# Threshold roll-off and DIBL from the quasi-2D model

**Student:** In a long MOSFET the threshold voltage doesn't contain the channel length. Where could $L$ enter?

**Lecturer:** Through the source and drain potentials at the two ends of the channel. Take an n-channel device with uniform acceptor density $N_A$, and ground its source and body. Let $x$ point from the oxide interface into the silicon and $y$ from source to drain, with junctions at $y=0$ and $y=L$. The potential $\phi$ is measured from the neutral body. The premises are these:

1. Up to threshold, mobile charge is left out, so the charge density in the depletion layer is $-qN_A$.
2. The depletion depth $X$ is independent of $y$ and of gate voltage, and the vertical field vanishes at $x=X$. With $\phi_F$ the Fermi potential of the body and $\psi=2\phi_F$, we set $X=\sqrt{2\varepsilon_s\psi/(qN_A)}$.
3. The oxide field is vertical, and any fixed interface charge is included in the flat-band voltage $V_{FB}$.
4. The surface potential $\phi_s(y)=\phi(0,y)$ is $V_{bi}$ at the source and $V_{bi}+V_{DS}$ at the drain, with $V_{bi}>\psi$ and $V_{DS}\ge 0$.
5. Threshold is the gate voltage at which the minimum of $\phi_s(y)$ equals $\psi$.

## From Poisson's equation to one dimension

**Student:** Poisson's equation has two second derivatives. How do you get rid of one?

**Lecturer:** By integrating over depth. The equation is

$$\frac{\partial^2\phi}{\partial x^2}+\frac{\partial^2\phi}{\partial y^2}=\frac{qN_A}{\varepsilon_s}.$$

Integrate from $x=0$ to $X$. Since $\partial\phi/\partial x=0$ at $x=X$, the first term leaves $-\partial\phi/\partial x$ at the surface, which is the vertical surface field. Continuity of the normal displacement fixes that field:

$$-\varepsilon_s\left.\frac{\partial\phi}{\partial x}\right|_{0}=C_{ox}\,(V_G-V_{FB}-\phi_s),\qquad C_{ox}=\frac{\varepsilon_{ox}}{t_{ox}}.$$

**Student:** The other term still needs the potential at every depth.

**Lecturer:** That is where the model needs a sixth premise. We write

$$\int_0^X\frac{\partial^2\phi}{\partial y^2}\,dx=\frac{X}{\eta}\,\frac{d^2\phi_s}{dy^2}$$

and take $\eta$ as a constant.

**Student:** So $\eta$ is a fudge factor.

**Lecturer:** It is a parameter with a definite meaning: the lateral curvature at the surface divided by its average over depth. If the curvature is the same at all depths, $\eta=1$. If it falls as $(1-x/X)^2$, its average is one third of the surface value and $\eta=3$. The model does not determine which profile holds, so $\eta$ must be assumed.

Putting the pieces together gives

$$\frac{\varepsilon_sX}{\eta}\frac{d^2\phi_s}{dy^2}+C_{ox}(V_G-V_{FB}-\phi_s)=qN_AX.$$

Divide by $C_{ox}$ and rearrange:

$$l^2\frac{d^2\phi_s}{dy^2}=\phi_s-\phi_L,\qquad l=\sqrt{\frac{\varepsilon_s\,t_{ox}X}{\varepsilon_{ox}\,\eta}},\qquad \phi_L=V_G-V_{FB}-\frac{qN_AX}{C_{ox}}.$$

**Student:** What is $\phi_L$ physically?

**Lecturer:** It is the surface potential when there is no lateral curvature, which is the long-channel value. Setting $\phi_L=\psi$ gives the long-channel threshold

$$V_{T0}=V_{FB}+\psi+\frac{qN_AX}{C_{ox}},$$

and therefore $\phi_L=V_G-V_{T0}+\psi$ at any gate voltage.

## The threshold condition

**Lecturer:** Define the roll-off $D=V_{T0}-V_T$, so that $\Delta V_T=-D$. At threshold $V_G=V_T$, hence $\phi_L=\psi-D$. Now use $u=\phi_s-\phi_L$, which obeys $l^2u''=u$. With

$$P=V_{bi}-\psi,\qquad Q=V_{bi}-\psi+V_{DS},$$

the conditions become

$$u(0)=P+D,\qquad u(L)=Q+D,\qquad u_{\min}=D.$$

For given end values the solution is

$$u(y)=\frac{u(L)\sinh(y/l)+u(0)\sinh((L-y)/l)}{\sinh(L/l)}.$$

**Student:** Then I put the minimum at the middle. There $u(L/2)=[u(0)+u(L)]/[2\cosh(L/2l)]$. I set this equal to $D$ and get

$$D_{\rm mid}=\frac{2(V_{bi}-\psi)+V_{DS}}{2\cosh(L/2l)-2}.$$

Are we finished?

**Lecturer:** At $V_{DS}=0$, yes, because the two ends are then equivalent. With drain bias, the middle is no longer the minimum. Keep your formula, though. We will see what it is worth.

**Student:** How do you find the minimum without a messy derivative?

**Lecturer:** Start from the minimum instead of the ends. Both end values of $u$ exceed $D$, since $P$ and $Q$ are positive. The minimum therefore lies at an interior point $y_0$, where $u'=0$ and $u''\ge0$. Because $u=l^2u''$, we have $D\ge0$.

**Student:** Could $D$ be zero?

**Lecturer:** Then $u$ and $u'$ would both vanish at $y_0$, and the linear equation would force $u=0$ everywhere. That contradicts $u(0)=P>0$. So $D>0$, and the threshold of the short device lies below $V_{T0}$.

The values $u(y_0)=D$ and $u'(y_0)=0$ fix the solution completely:

$$u(y)=D\cosh\frac{y-y_0}{l}.$$

Evaluate it at the two ends and use $\cosh 2a-1=2\sinh^2a$:

$$P=2D\sinh^2a,\quad Q=2D\sinh^2b,\qquad a=\frac{y_0}{2l},\quad b=\frac{L-y_0}{2l}.$$

Both $a$ and $b$ are positive, and their sum $h=a+b=L/2l$ does not contain $y_0$.

**Student:** You have two equations, but $D$ and $y_0$ are still tangled.

**Lecturer:** An addition formula untangles them. Squaring $\sinh(a+b)=\sinh a\cosh b+\cosh a\sinh b$ and replacing $\cosh^2$ by $1+\sinh^2$ gives

$$\sinh^2(a+b)=\sinh^2a+\sinh^2b+2\sinh a\sinh b\,(\sinh a\sinh b+\cosh a\cosh b).$$

The bracket is $\cosh(a+b)$. Insert $\sinh a=\sqrt{P/2D}$ and $\sinh b=\sqrt{Q/2D}$:

$$\sinh^2h=\frac{P+Q+2\sqrt{PQ}\cosh h}{2D}.$$

Solving for $D$ gives the threshold shift at any drain bias allowed by the premises:

$$\boxed{\;\Delta V_T=-D=-\frac{P+Q+2\sqrt{PQ}\,\cosh(L/2l)}{2\sinh^2(L/2l)}\;}$$

**Student:** You assumed that a threshold exists. What if the drain is so high that no gate voltage works?

**Lecturer:** Look at $\operatorname{arsinh}\sqrt{P/2D}+\operatorname{arsinh}\sqrt{Q/2D}$, which must equal $h$. As $D$ runs from zero to infinity, this sum falls continuously from infinity to zero. It takes the value $h$ exactly once, so within the model there is one threshold for each $L>0$. The barrier top then sits at

$$y_0=2l\operatorname{arsinh}\sqrt{\frac{P}{2D}}.$$

## Low drain bias

**Student:** Then my midpoint formula was wasted effort.

**Lecturer:** Subtract the two results. Write your denominator with $\sinh^2h=(\cosh h-1)(\cosh h+1)$, which gives $D_{\rm mid}=(P+Q)(\cosh h+1)/(2\sinh^2h)$. Then

$$D_{\rm mid}-D=\frac{(\sqrt Q-\sqrt P)^2\cosh h}{2\sinh^2h}.$$

The difference is never negative, so your formula is an upper bound on the roll-off. Moreover $\sqrt Q-\sqrt P=V_{DS}/(\sqrt Q+\sqrt P)$, so the difference starts at second order in $V_{DS}$. To first order in $V_{DS}$, therefore,

$$\Delta V_T\simeq-\frac{2(V_{bi}-\psi)+V_{DS}}{2\cosh(L/2l)-2}.$$

**Student:** Low compared with what?

**Lecturer:** Compared with $P=V_{bi}-\psi$. The expansion of $\sqrt Q=\sqrt{P+V_{DS}}$ proceeds in powers of $V_{DS}/P$.

## Long channels and the exponential law

**Student:** I was promised exponentials, and I see hyperbolic functions.

**Lecturer:** Let $z=e^{-h}=e^{-L/2l}$. Then $\cosh h=(1+z^2)/(2z)$ and $2\sinh^2h=(1-z^2)^2/(2z^2)$, so

$$D=\frac{2\left[\sqrt{PQ}\,(z+z^3)+(P+Q)z^2\right]}{(1-z^2)^2}.$$

For $L\gg l$, $z$ is small. The denominator changes the series first at relative order $z^2$, so it affects neither the $z$ term nor the $z^2$ term. Thus

$$\Delta V_T\simeq-2\sqrt{(V_{bi}-\psi)(V_{bi}-\psi+V_{DS})}\;e^{-L/2l}-\left[4(V_{bi}-\psi)+2V_{DS}\right]e^{-L/l},$$

with a remainder of order $e^{-3L/2l}$.

**Student:** Why keep the second exponential at all? It is the square of the first.

**Lecturer:** Because its prefactor grows faster with drain bias. The ratio of the second term to the first is

$$\frac{P+Q}{\sqrt{PQ}}\,e^{-L/2l}.$$

For $V_{DS}\gg P$ the prefactor grows as $\sqrt{V_{DS}/P}$. A long channel in the sense $L\gg l$ is not enough to drop the second term; this ratio must be small too.

**Student:** And DIBL, the lowering of threshold by the drain?

**Lecturer:** Differentiate the boxed result. Since $P$ does not contain $V_{DS}$ and $dQ/dV_{DS}=1$,

$$-\frac{\partial V_T}{\partial V_{DS}}=\frac{1+\sqrt{P/Q}\,\cosh(L/2l)}{2\sinh^2(L/2l)}\;\longrightarrow\;\sqrt{\frac PQ}\;e^{-L/2l}\quad(L/l\to\infty,\ V_{DS}\text{ fixed}).$$

DIBL has the same leading exponential as the roll-off. The slope decreases as $V_{DS}$ rises, because $P/Q$ decreases.

## Numerical illustration

**Student:** Let me see it for a silicon device with $L=$ 250 nm, at drain biases of 0.05 V and 2.5 V.

**Lecturer:** Take $T=$ 300 K. For silicon, use the compiled relative permittivity 11.7 (Ioffe Institute) and band gap 1.12 eV (Dahvyd Wing 2021). The rest describes a model device. Its assumed parameters are $N_A=$ 3 × 10¹⁷ cm⁻³, an intrinsic density $n_i=$ 10¹⁰ cm⁻³, an oxide thickness of 5 nm, an oxide relative permittivity of 3.9, and $\eta=$ 1.

**Student:** You still need $\phi_F$ and $V_{bi}$.

**Lecturer:** Assume full ionisation and Boltzmann statistics in the body, an intrinsic level at midgap, and a source Fermi level at the conduction-band edge. Then

$$\phi_F=\frac{k_BT}{q}\ln\frac{N_A}{n_i},\qquad V_{bi}=\frac{E_g}{2q}+\phi_F.$$

This gives $\phi_F=$ 0.445 V, $V_{bi}=$ 1.01 V and $P=$ 0.115 V. The depletion depth is $X=$ 61.9 nm and the decay length is $l=$ 30.5 nm, so $L/2l=$ 4.10.

| Quantity | $V_{DS}=$ 0.05 V | $V_{DS}=$ 2.5 V |
|---|---|---|
| $D$, closed form (mV) | 4.72 | 19.7 |
| $D$, first exponential (mV) | 4.56 | 18.2 |
| $D$, both exponentials (mV) | 4.71 | 19.7 |
| $D_{\rm mid}$ (mV) | 4.79 | 46.7 |
| Barrier position $y_0$ (nm) | 120 | 79.6 |

**Student:** My midpoint formula looks fine in the first column and terrible in the second.

**Lecturer:** At the low bias, $V_{DS}$ is smaller than $P$, and the formula exceeds the closed form by 1.6 percent. At the high bias it gives more than twice the roll-off, because the barrier has moved from near the middle toward the source. The two-exponential result agrees with the closed form within one percent at both biases.

The first exponential falls below the closed form in short channels and merges with it as $L$ grows. Your midpoint formula at $V_{DS}=$ 2.5 V, by contrast, stays above the closed form even in the longest channels shown. The curves give the roll-off $D$ against channel length at drain biases of 0.05 V and 2.5 V, with $N_A=$ 3 × 10¹⁷ cm⁻³, an oxide thickness of 5 nm and $\eta=$ 1 held fixed.

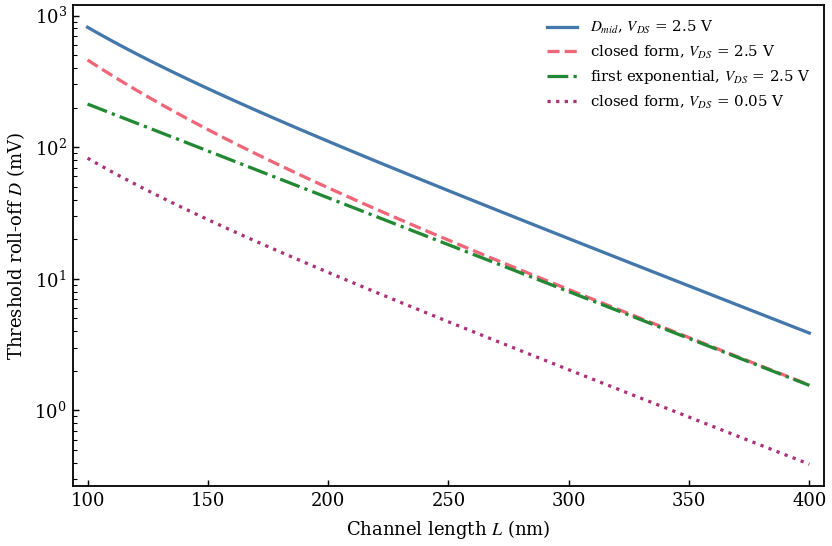

**Student:** So what is the DIBL of this device?

**Lecturer:** Between the two drain biases it is

$$\frac{V_T(V_{DS,\rm low})-V_T(V_{DS,\rm high})}{V_{DS,\rm high}-V_{DS,\rm low}}=\frac{D_{\rm high}-D_{\rm low}}{V_{DS,\rm high}-V_{DS,\rm low}},$$

which equals 6.10 mV/V. The threshold shifts from the long-channel value are $\Delta V_T=$ −4.72 mV at 0.05 V and −19.7 mV at 2.5 V.